# Appendix: The best interval between mirror cleanings

Contamination lowers the reflectivity of multilayer mirrors, and a cleaning restores it at the price of a pause in exposure. The problems below find the interval that gives the greatest mean output.

**Conventions.** The optical throughput $f$ is the transmitted power divided by its value just after a cleaning, so $f=1$ at the start of each run. Time $t$ is counted from the end of the last cleaning. The run lasts a time $T$, and the cleaning that follows costs a downtime $c$, during which the output is zero. Output per unit time is taken as proportional to $f$. Every cleaning restores $f$ to 1. The decay rate $g$ is constant, and $g$, $c$ and $T$ are positive.

## Problem 1. From one mirror to the whole train

Light is reflected once by each of $N$ mirrors in turn. Mirror $j$ has reflectivity $R_j(t)=R_j(0)\,e^{-\gamma_j t}$. Find the throughput of the train and its decay rate.

**Solution.** The transmitted power is proportional to the product of the reflectivities. Dividing by the value at $t=0$ gives

$$
f(t)=\prod_{j=1}^{N}\frac{R_j(t)}{R_j(0)}=\exp\Big(-t\sum_{j=1}^{N}\gamma_j\Big)=e^{-gt},\qquad g=\sum_{j=1}^{N}\gamma_j .
$$

The rates add. For $N$ mirrors with the same rate $\gamma$, the train decays at $g=N\gamma$.

## Problem 2. Mean output of a periodic schedule

The mirrors run for a time $T$, are cleaned for a time $c$, and the cycle repeats. Find the long-run mean output $M(T)$, in units of the output of a freshly cleaned system that never stops. Separate the effect of contamination from that of downtime.

**Solution.** One cycle delivers

$$
A(T)=\int_0^T e^{-gt}\,dt=\frac{1-e^{-gT}}{g}
$$

and occupies a time $T+c$. After $n$ complete cycles the mean is $nA/[n(T+c)]$, which does not depend on $n$. An unfinished last cycle changes the total output and the total time by bounded amounts, so its effect on the mean vanishes as $n\to\infty$. Hence

$$
M(T)=\frac{1-e^{-gT}}{g\,(T+c)}=\underbrace{\frac{1-e^{-gT}}{gT}}_{\text{mean throughput while running}}\times\underbrace{\frac{T}{T+c}}_{\text{running share}} .
$$

The first factor falls as $T$ grows, because it is the mean of a decreasing function over a longer run. The second factor rises. The best interval balances the two.

## Problem 3. The condition for the best interval

Show that $M(T)$ has one maximum, and find the equation for its position $T^*$.

**Solution.** The quotient rule gives

$$
M'(T)=\frac{e^{-gT}}{T+c}-\frac{1-e^{-gT}}{g(T+c)^2}
=\frac{e^{-gT}}{g(T+c)^2}\Big[1+g(T+c)-e^{gT}\Big].
$$

The factor before the bracket is positive, so the bracket decides the sign. With $x=gT$ and $k=gc$ the bracket equals $k-h(x)$, where

$$
h(x)=e^x-1-x .
$$

This function starts at $h(0)=0$. Its derivative $e^x-1$ is positive for $x>0$, and $h$ grows without bound. It therefore takes the value $k$ at exactly one positive $x^*$. For $x<x^*$ the mean output rises with $T$, and for $x>x^*$ it falls. The stationary point is thus the global maximum, and it satisfies

$$
\boxed{\,e^{gT^*}=1+g\,(T^*+c)\,}
$$

The product $gT^*$ depends on $g$ and $c$ through the single number $k=gc$.

## Problem 4. A stopping rule, and unequal intervals

(a) Express the best moment for cleaning through the throughput at that moment. (b) Show that no sequence of unequal intervals gives a greater mean output.

**Solution.** (a) Since $A'(T)=e^{-gT}$ and $M=A/(T+c)$,

$$
M'(T)=\frac{e^{-gT}-M(T)}{T+c}.
$$

At the maximum the numerator vanishes:

$$
M(T^*)=e^{-gT^*}.
$$

Before $T^*$ the derivative is positive, so the present throughput exceeds the cycle mean $M(T)$. After $T^*$ it lies below that mean. The rule is to clean when the throughput has fallen to the mean output of the cycle, with the coming downtime counted in the mean. It can be applied to a record of $f(t)$ without a separate fit of $g$.

(b) Let the successive runs last $T_1,\dots,T_n$, each followed by a cleaning. Problem 3 gives $M(T_i)\le M(T^*)$ for every $i$, so

$$
\sum_{i=1}^n A(T_i)=\sum_{i=1}^n M(T_i)\,(T_i+c)\le M(T^*)\sum_{i=1}^n (T_i+c).
$$

Division by the total time on the right shows that the mean output of the sequence is at most $M(T^*)$. Equality requires $T_i=T^*$ for every $i$, because the maximum is unique.

## Problem 5. Short downtime

Find $T^*$ and $M(T^*)$ for small $gc$, each with its first correction. Show also on which side of the leading term the true $T^*$ lies.

**Solution.** Define $s=\sqrt{2gc}$. The condition $h(x)=k$ becomes

$$
s^2=2\,(e^x-1-x)=x^2+\frac{x^3}{3}+\frac{x^4}{12}+\dots
$$

All terms on the right are positive, so $x^*<s$ for every positive $gc$, which means

$$
T^*<\sqrt{\frac{2c}{g}} .
$$

The positive root $s=x\sqrt{1+x/3+x^2/12+\dots}$ is a power series in $x$ that starts with $x$. It can therefore be inverted as a power series $x=s+as^2+bs^3+\dots$. Insertion and comparison of powers give

- order $s^3$: $2a+\tfrac13=0$, so $a=-\tfrac16$;
- order $s^4$: $a^2+2b+a+\tfrac1{12}=0$, so $b=\tfrac1{36}$.

Division by $g$, with $s^2=2gc$, yields

$$
\boxed{\,T^*=\sqrt{\frac{2c}{g}}-\frac{c}{3}+\frac{c}{18}\sqrt{2gc}+\dots\,}
$$

The first correction shortens the interval by one third of the downtime, whatever the decay rate. For the output, Problem 4 gives

$$
M(T^*)=e^{-x^*}=1-x^*+\frac{x^{*2}}{2}-\dots=1-s+\frac{2s^2}{3}+\dots=1-\sqrt{2gc}+\frac{4gc}{3}+\dots
$$

To leading order the lost output is $\sqrt{2gc}$. A downtime four times shorter halves both the best interval and this loss.

## Problem 6. The price of a wrong interval

The interval is set to $T=r\sqrt{2c/g}$ with a fixed factor $r>0$. Find the lost output $1-M$ to leading order in $s=\sqrt{2gc}$. Then find the effect of a wrong decay rate in the planning.

**Solution.** Here $gT=rs$ and $gc=s^2/2$, so $c/T=s/(2r)$. The two factors of Problem 2 become

$$
\frac{1-e^{-rs}}{rs}=1-\frac{rs}{2}+\dots,\qquad \frac{1}{1+c/T}=1-\frac{s}{2r}+\dots
$$

Their product gives

$$
1-M=\frac{s}{2}\Big(r+\frac1r\Big)+\dots
$$

The term with $r$ comes from contamination and the term with $1/r$ from downtime. At $r=1$ they are equal, each $s/2$. Relative to the smallest loss, the loss is multiplied by

$$
\frac12\Big(r+\frac1r\Big),
$$

which is $5/4$ both for an interval twice too long and for one twice too short.

Suppose now that the planner uses a rate $qg$ where the true rate is $g$. The leading formula then gives an interval $\sqrt{2c/(qg)}$, so $r=1/\sqrt q$, and the loss is multiplied by $\tfrac12(\sqrt q+1/\sqrt q)$. A rate wrong by a factor of 4, in either direction, again gives $5/4$.

## Problem 7. Fast in-place hydrogen cleaning

A model train of 6 mirrors (an assumed number) is cleaned in place with hydrogen. All mirrors are cleaned together, and the whole interruption lasts 10 minutes. Each mirror loses reflectivity at an assumed rate $\gamma$ of 0.1 percent per day. Find the best interval and the mean output, and compare them with cleaning every 7 days.

**Solution.** By Problem 1 the train decays at $g=N\gamma$, which is 0.60 percent per day. The control parameters are

$$
gc = 4.17 × 10⁻⁵,\qquad s=\sqrt{2gc}=0.00913.
$$

The leading formula gives $\sqrt{2c/g}$ = 36.51 hours. The correction $-c/3$ takes off 3.33 minutes. Numerical solution of $e^{gT}=1+g(T+c)$ gives

$$
T^*=36.46\ \text{hours}=1.52\ \text{days}.
$$

The mean output is $M(T^*)=e^{-gT^*}$, or 99.093 percent of that of a clean system that never stops. By the stopping rule, this is also the throughput at which the cleaning should begin. At that moment each mirror has lost 0.152 percent of its fresh reflectivity.

The table splits the mean output into its two factors from Problem 2.

| Interval | Hours | Running share (percent) | Mean throughput while running (percent) | Mean output (percent) |
|---|---|---|---|---|
| $T^*/2$ | 18.2 | 99.094 | 99.772 | 98.869 |
| $T^*$ | 36.5 | 99.545 | 99.546 | 99.093 |
| $2T^*$ | 72.9 | 99.772 | 99.094 | 98.868 |
| 7 days | 168.0 | 99.901 | 97.929 | 97.832 |

Doubling the interval multiplies the lost output by 1.248, against $5/4$ from the leading order of Problem 6. Cleaning every 7 days gives up 1.26 percentage points of output compared with the best interval.

The interval $T$ is varied in the figure, which shows the mean output $M(T)$ and the throughput $e^{-gT}$ at the end of the run, with the decay rate held at 0.60 percent per day and the downtime at 10 minutes. The throughput crosses the mean output at the maximum of $M(T)$, as the stopping rule of Problem 4 states. The mean output drops steeply towards very short intervals and declines slowly beyond $T^*$.

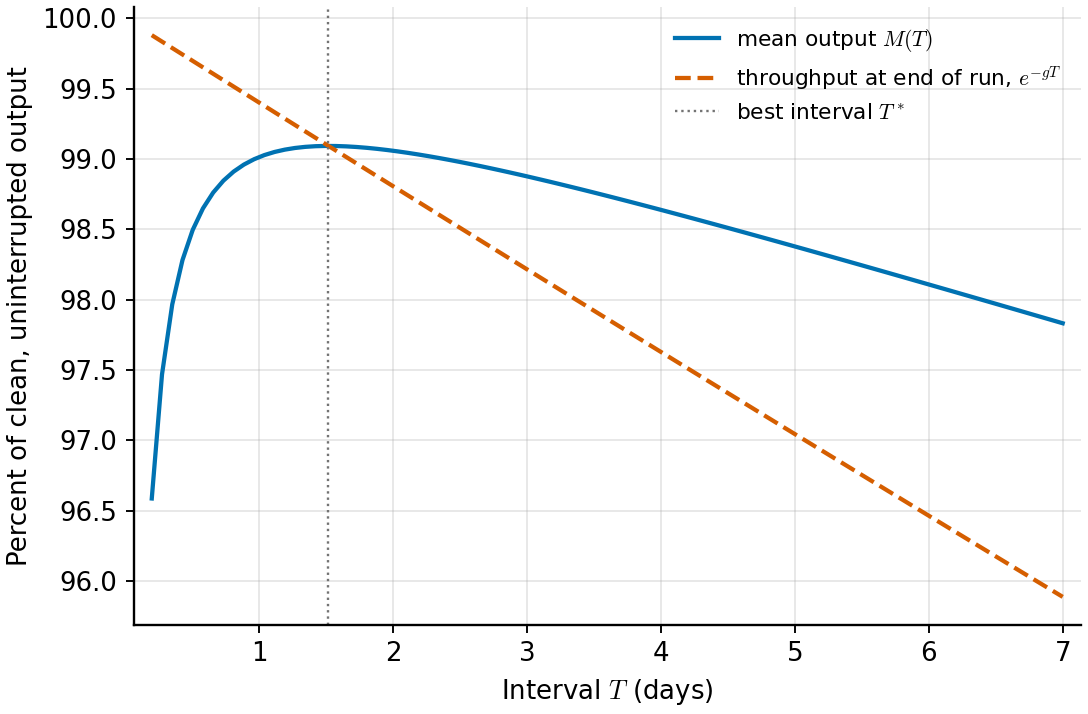

Unequal spacing can be checked in the same model. Runs that last $T^*/2$ and $3T^*/2$ in turn need as many cleanings as the equal schedule in the same total time. Their mean output is 98.980 percent, below the value for equal runs, as Problem 4 requires.

The assumed decay rate sets the interval through $g^{-1/2}$ to leading order. If the true rate were four times the assumed one and the interval $T^*$ were kept, the lost output would be 1.246 times the smallest loss attainable at that higher rate. The numbers belong to this model train; for another train, the same equation is solved with its own $g$ and $c$.